# Crystal-field lowering of the d conduction edge in sixfold and eightfold oxides

> *In the point-ion model, six ligands on the axes split the d shell of a cation by $D$. Eight ligands at the corners of a cube, at the same bond length, split it by $-\tfrac89D$. The lowest d level lies $\tfrac25D$ below the barycentre in the first case and $\tfrac8{15}D$ below it in the second.*

**Conventions.** The elementary charge is $q>0$ and energies are those of an electron of charge $-q$. Each ligand is a point charge $-Zq$ at distance $a$ from the cation nucleus, and $C=Zq^2/(4\pi\varepsilon_0)$. The five d orbitals share one real radial function confined to $r<a$; $\langle r^4\rangle$ is its mean fourth power. The unit vector $\mathbf u=(x,y,z)$ gives the direction of the electron. The level $e_g$ holds $3z^2-1$ and $x^2-y^2$; the level $t_{2g}$ holds $xy$, $yz$ and $zx$. The signed splitting is $\Delta=E(e_g)-E(t_{2g})$, and $D$ is its value for six ligands. The barycentre is the mean energy of the five orbitals.

## Comment 1, at "$-\tfrac89D$": where the factor comes from

**Problem 1.** Show that, inside the d shell, the ligand field consists of a constant and one quartic function, and that this function changes by the factor $-\tfrac89$ from six to eight ligands.

**Solution.** Let $\mathbf n_i$ be the unit vector towards ligand $i$. For $r<a$ the Coulomb energy expands in Legendre polynomials:

$$V=C\sum_{l}\frac{r^l}{a^{l+1}}\sum_iP_l(\mathbf n_i\cdot\mathbf u).$$

A product of two d functions is an even polynomial of degree four on the unit sphere. It contains harmonics of degree 0, 2 and 4, so by orthogonality no other $l$ contributes a matrix element.

*Degree 0.* Each ligand gives 1. The term is $NC/a$ for $N$ ligands, equal for all five orbitals.

*Degree 2.* In both arrangements $\sum_i(\mathbf n_i\cdot\mathbf u)^2=N/3$. Hence $\sum_iP_2=\tfrac32\cdot\tfrac N3-\tfrac N2=0$.

*Degree 4.* Here $P_4(c)=(35c^4-30c^2+3)/8$. Write $S=x^4+y^4+z^4$.

For six ligands, $\sum_ic_i^4=2S$ and $\sum_ic_i^2=2$, so

$$\sum_iP_4=\frac{70S-60+18}{8}=\frac{35}{4}\left(S-\frac35\right).$$

For eight ligands, $c_i=(\pm x\pm y\pm z)/\sqrt3$. Averaging over the signs removes every odd power:

$$\sum_ic_i^4=\frac89\left[S+6(x^2y^2+y^2z^2+z^2x^2)\right]=\frac89(3-2S),$$

because $1=(x^2+y^2+z^2)^2$ gives $x^2y^2+y^2z^2+z^2x^2=(1-S)/2$. With $\sum_ic_i^2=\tfrac83$,

$$\sum_iP_4=\frac{35(3-2S)}{9}-7=-\frac{70}{9}\left(S-\frac35\right).$$

The two results share the function $S-\tfrac35$, and their prefactors have the ratio

$$\frac{-70/9}{35/4}=-\frac89 .$$

The sign has a geometric reading. $S$ equals 1 on the axes and $\tfrac13$ on the cube diagonals, so $S-\tfrac35$ is positive towards the six ligand sites and negative towards the eight. In both cases the quartic energy is positive in the directions of the ligands.

## Comment 2, at "split the d shell by $D$": the size of $D$

**Problem 2.** Show that the quartic field is diagonal in the five real orbitals, and find $D$ in terms of $C$, $a$ and $\langle r^4\rangle$.

**Solution.** The function $S-\tfrac35$ is unchanged when any one coordinate changes sign. Under the three sign changes of $x$, $y$ and $z$, the orbitals $xy$, $yz$ and $zx$ have three different sign patterns, and both $e_g$ orbitals have a fourth. Matrix elements between different patterns vanish. The two $e_g$ orbitals differ under the exchange of $x$ and $y$: the first is even and the second is odd. Their mutual element vanishes too.

Cyclic permutation of the axes makes the three $t_{2g}$ energies equal. For $e_g$, the same permutation turns the normalised $3z^2-1$ orbital into

$$-\tfrac12\,|3z^2-1\rangle+\tfrac{\sqrt3}{2}\,|x^2-y^2\rangle .$$

Its energy must stay the same, so $E_1=\tfrac14E_1+\tfrac34E_2$, which gives $E_1=E_2$. One orbital from each level is therefore enough.

Means over the unit sphere, written with an overbar, are

$$\overline{x^8}=\tfrac19,\qquad \overline{x^6y^2}=\tfrac1{63},\qquad \overline{x^4y^4}=\tfrac1{105},\qquad \overline{x^4y^2z^2}=\tfrac1{315}.$$

The normalised weight of $xy$ is $15x^2y^2$, so

$$\langle S\rangle_{xy}=15\left(\tfrac2{63}+\tfrac1{315}\right)=\tfrac{11}{21},\qquad \left\langle S-\tfrac35\right\rangle_{xy}=-\tfrac8{105}.$$

The normalised weight of $x^2-y^2$ is $\tfrac{15}4(x^2-y^2)^2$. With $\overline{x^4S}=\tfrac19+\tfrac2{105}=\tfrac{41}{315}$ and $\overline{x^2y^2S}=\tfrac{11}{315}$,

$$\langle S\rangle_{x^2-y^2}=\tfrac{15}{4}\cdot2\left(\tfrac{41}{315}-\tfrac{11}{315}\right)=\tfrac57,\qquad \left\langle S-\tfrac35\right\rangle_{x^2-y^2}=\tfrac4{35}.$$

Multiplication by $\tfrac{35}4C\langle r^4\rangle/a^5$ gives the quartic energies for six ligands:

$$E(e_g)=\frac{C\langle r^4\rangle}{a^5},\qquad E(t_{2g})=-\frac23\,\frac{C\langle r^4\rangle}{a^5}.$$

Their difference is

$$\boxed{D=\frac53\,\frac{C\langle r^4\rangle}{a^5}}$$

By Problem 1, eight ligands at the same $a$ give $\Delta=-\tfrac89D$.

## Comment 3, at "below the barycentre": which zero is meant

**Problem 3.** Find the lowest level in both arrangements relative to its own barycentre. Then decide which of the two lies lower on a common energy scale when the ligands are the sole source of the field.

**Solution.** The quartic energies of Problem 2 satisfy $2E(e_g)+3E(t_{2g})=0$. The quartic field therefore leaves the barycentre where the constant term puts it. Together with $E(e_g)-E(t_{2g})=\Delta$ this yields

$$E(e_g)=\tfrac35\Delta,\qquad E(t_{2g})=-\tfrac25\Delta .$$

- Six ligands: $\Delta=D>0$. The lowest level is $t_{2g}$, lowered by $L_6=\tfrac25D$.
- Eight ligands: $\Delta=-\tfrac89D<0$. The lowest level is $e_g$, lowered by $L_8=\tfrac35\cdot\tfrac89D=\tfrac8{15}D$.

The splitting is smaller for eight ligands, yet the lowering is larger by the factor $\tfrac43$. The reason is the degeneracy: a doublet at the bottom is balanced by a triplet above, so it takes three fifths of the splitting, while a triplet at the bottom takes two fifths.

The barycentres themselves differ. They lie at $6C/a$ and $8C/a$ above the free-cation level. On the common scale,

$$E_8^{\rm low}-E_6^{\rm low}=\frac{2C}{a}-\frac{2D}{15}=\frac{2C}{a}-\frac29\,\frac{C\langle r^4\rangle}{a^5}>\frac{16}{9}\,\frac Ca,$$

where the last step uses $\langle r^4\rangle<a^4$. With the ligands alone, the lowest eightfold level is thus the higher one. The fractions $\tfrac25$ and $\tfrac8{15}$ compare lowerings from two separate barycentres. They do not rank two oxides on one energy scale.

## Comment 4, at "at the same bond length": what a longer bond does

**Problem 4.** Let the bond lengths be $a_6$ and $a_8$, with $Z$ and $\langle r^4\rangle$ unchanged. At which ratio are the two lowerings equal?

**Solution.** The quartic energies scale as $a^{-5}$. With $D$ taken at $a_6$,

$$\frac{L_8}{L_6}=\frac43\left(\frac{a_6}{a_8}\right)^5 .$$

The lowerings are equal at

$$\frac{a_8}{a_6}=\left(\frac43\right)^{1/5}=1.059.$$

An eightfold bond longer than the sixfold one by more than 5.92 percent reverses the order: the sixfold site then has the larger lowering.

The plot below shows both lowerings in units of $D$ against the ratio $a_8/a_6$, with $a_6$, $Z$ and $\langle r^4\rangle$ held fixed. The eightfold lowering starts at $\tfrac8{15}$ for equal bond lengths and falls through the constant sixfold value $\tfrac25$ at the ratio 1.059.

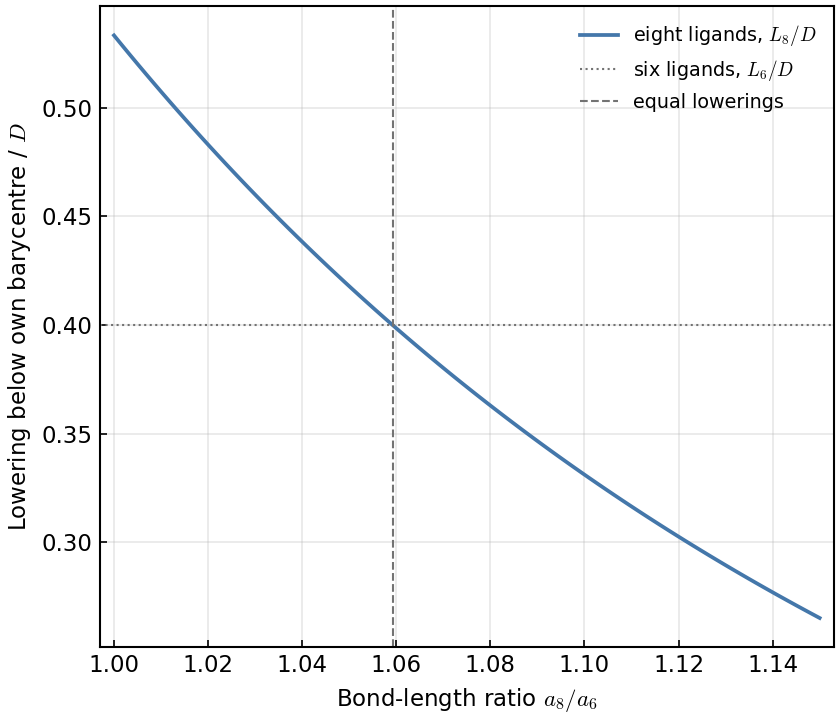

## Comment 5, at "conduction edge": from a site level to a band

**Problem 5.** Model SrHfO₃ as a cubic perovskite with Hf at the centre of a regular oxygen octahedron; this structure is assumed. Keep the Hf d and oxygen p orbitals with nearest-neighbour Hf–O hopping. Let all p orbitals have the energy $\varepsilon_p$, below the $t_{2g}$ site energy $\varepsilon_t$. Show that the conduction edge equals $\varepsilon_t$.

**Solution.** The $xy$ orbital couples to $p_y$ on the oxygen at $+a\hat{\mathbf x}$ with amplitude $t$. At $-a\hat{\mathbf x}$ the amplitude is $-t$, because $xy$ is odd in $x$. The Bloch sum is

$$t\left(e^{ik_xa}-e^{-ik_xa}\right)=2it\sin k_xa .$$

The oxygens on the $y$ axis contribute $2it\sin k_ya$ through $p_x$ in the same way. These two p orbitals couple to no other d orbital, so the block is

$$H=\begin{pmatrix}\varepsilon_t&2it\sin k_xa&2it\sin k_ya\\-2it\sin k_xa&\varepsilon_p&0\\-2it\sin k_ya&0&\varepsilon_p\end{pmatrix}.$$

One eigenvalue is $\varepsilon_p$. The other two obey

$$(E-\varepsilon_t)(E-\varepsilon_p)=4t^2\left(\sin^2k_xa+\sin^2k_ya\right).$$

The right side is never negative, so the upper root satisfies $E\ge\varepsilon_t$ and the lower one $E\le\varepsilon_p$. The lattice constant is $2a$, so within the Brillouin zone equality requires $k_x=k_y=0$, with any $k_z$. The $yz$ and $zx$ blocks follow by permutation of the axes.

The $e_g$ orbitals couple to the p orbitals that point along the bonds. Let $W$ be their coupling matrix and $s^2\ge0$ an eigenvalue of $WW^\dagger$. Then $(E-\varepsilon_e)(E-\varepsilon_p)=s^2$, and the upper roots lie at or above $\varepsilon_e$. For $\Delta>0$ this is above $\varepsilon_t$.

The conduction edge is therefore $\varepsilon_t=\varepsilon_b-\tfrac25\Delta$, where $\varepsilon_b$ is the barycentre of the d site energies. The valence edge is $\varepsilon_p$. If a semiconductor in contact with the oxide has its conduction edge at $E_c$, the gap and the conduction-band offset are

$$E_g=\varepsilon_b-\varepsilon_p-\tfrac25\Delta,\qquad \Phi_c=\varepsilon_b-E_c-\tfrac25\Delta .$$

At fixed $\varepsilon_b$, $\varepsilon_p$ and $E_c$, the crystal field takes the same energy $\tfrac25\Delta$ from both.

## Comment 6, at the whole statement: sixfold Hf in SrHfO₃

**Problem 6.** Evaluate the lowering for the model of Problem 5. Include the nearest Sr shell and the nearest Hf shell as point ions. Compare the result with a hypothetical eightfold Hf site. The assumed parameters are:

- Hf–O distance $a=0.2$ nm;
- radial size $\langle r^4\rangle^{1/4}=0.12$ nm;
- ionic charges $-2q$ for O, $+2q$ for Sr and $+4q$ for Hf.

**Solution.** The six oxygens give

$$D=\frac53\,\frac{Zq^2\langle r^4\rangle}{4\pi\varepsilon_0a^5}=3.11\ \text{eV},\qquad \tfrac25D=1.24\ \text{eV}.$$

*The Sr shell.* Eight Sr ions sit at the corners of a cube, at distance $\sqrt3\,a$. The cube brings the factor $-\tfrac89$, the positive charge brings $-Z_{\rm Sr}/Z$, and the distance brings $3^{-5/2}$:

$$\frac{\Delta_{\rm Sr}}{D}=+\frac89\,\frac{Z_{\rm Sr}}{Z}\,3^{-5/2}=0.0570.$$

*The Hf shell.* Six Hf ions sit on the axes at distance $2a$. The arrangement is octahedral, and the charge is positive:

$$\frac{\Delta_{\rm Hf}}{D}=-\frac{Z_{\rm Hf}}{Z}\,2^{-5}=−0.0625.$$

The cube of positive ions acts in the same sense as the octahedron of negative ones, while the octahedron of positive ions opposes it. The sum of the three shells is

$$\Delta=D\,(1+0.0570−0.0625)=3.09\ \text{eV}.$$

The two cation shells together lower the splitting by 0.55 percent. Since $\Delta$ stays positive, $t_{2g}$ remains the lowest level, and Problem 5 places the conduction edge at

$$\varepsilon_b-\tfrac25\Delta=\varepsilon_b-1.24\ \text{eV}.$$

For the eightfold comparison, take the oxygen shell alone, with the same $Z$ and $\langle r^4\rangle$. One site keeps the bond length; the other has an assumed longer bond of 0.22 nm.

| Hf site in the model | Bond length (nm) | Lowest level | Lowering (eV) |
|---|---|---|---|
| Sixfold, O shell | 0.2 | $t_{2g}$ | 1.24 |
| Sixfold, O, Sr and Hf shells | 0.2 | $t_{2g}$ | 1.24 |
| Eightfold, O shell | 0.2 | $e_g$ | 1.66 |
| Eightfold, O shell, longer bond | 0.22 | $e_g$ | 1.03 |

At equal bond length the eightfold site has the larger lowering, by the factor $\tfrac43$ of Problem 3. The longer bond exceeds the crossing ratio of Problem 4, and the order is reversed. In the SrHfO₃ model the crystal field reduces both the gap and the conduction-band offset by 1.24 eV, relative to a d shell left unsplit at the same barycentre. This energy follows from the assumed distance, radial size and charges, and belongs to the model.